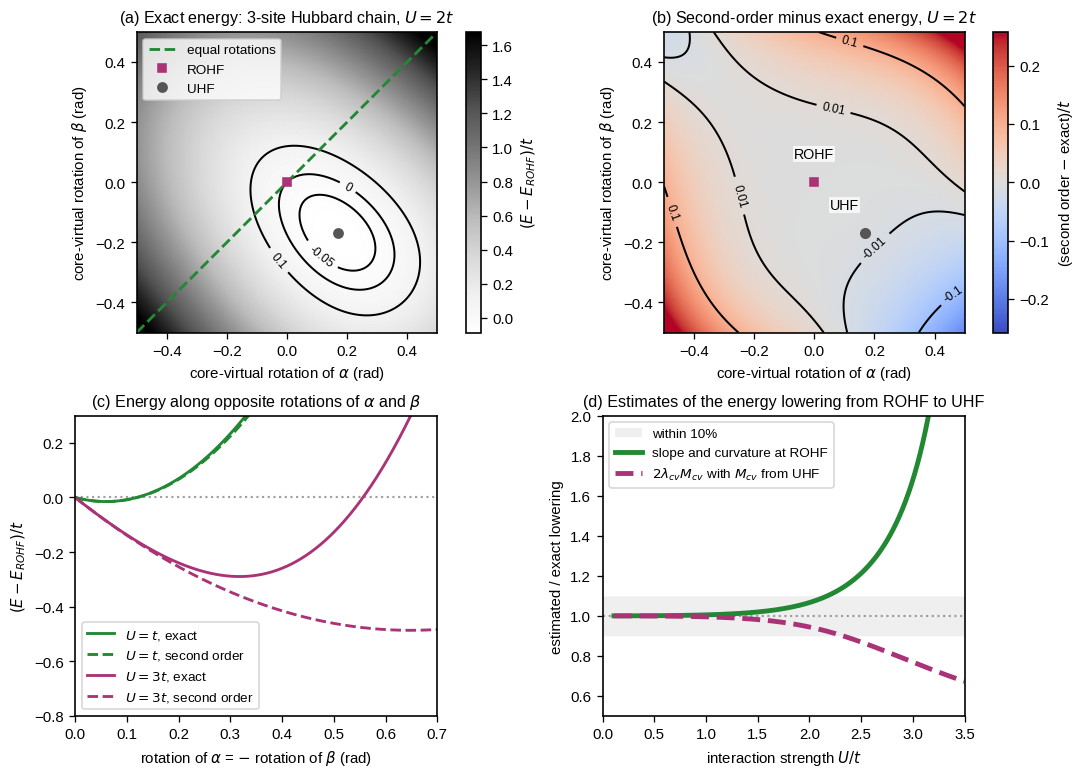

**Figure 1. Energy lowering from ROHF to UHF in a half-filled three-site Hubbard chain** (hopping $t$, on-site repulsion $U$; two $\alpha$ electrons, one $\beta$). (a) Single-determinant energy relative to restricted open-shell Hartree–Fock (ROHF) under core-virtual rotations; unrestricted Hartree–Fock (UHF) frees the two angles from the dashed line. (b) Error of the second-order expansion about ROHF. (c) Cuts along opposite rotations. (d) Estimated lowering divided by the exact Hartree–Fock lowering. $\lambda_{cv}=U/8$ is the spin-polarizing coupling at ROHF; $M_{cv}$ is the core-virtual element of half the $\alpha$–$\beta$ density difference at UHF. "Exact" excludes correlation.

The slope and curvature at the ROHF point suffice to predict the energy gained by spin polarization up to $U\approx2.2t$, where the green curve in Fig. 1d leaves the 10% band. Along opposite rotations by $\theta$, the second-order energy is $-\tfrac{U}{2}\theta+(4\sqrt2\,t-\tfrac32U)\theta^2$, and its minimum gives

$$E_{\rm ROHF}-E_{\rm UHF}\approx\frac{U^2}{8\,(8\sqrt2\,t-3U)}.$$

No UHF calculation is needed.

The formula fails through its curvature, which falls as $U$ grows and would vanish at $U=8\sqrt2\,t/3\approx3.77t$. At $U=3t$ it places the minimum at 0.65 rad, with a lowering of $0.49t$. The solid magenta curve in Fig. 1c starts with the same slope but turns upward at about half that angle; dividing $0.49t$ by its depth recovers the height of the green curve in Fig. 1d at $U=3t$. Higher-order terms stiffen the true well, so the expansion overshoots.

The alternative $2\lambda_{cv}M_{cv}$ takes the displacement from the UHF solution and therefore avoids the vanishing denominator. It errs in the opposite direction, yet its 10% range is barely longer, ending near $U=2.3t$.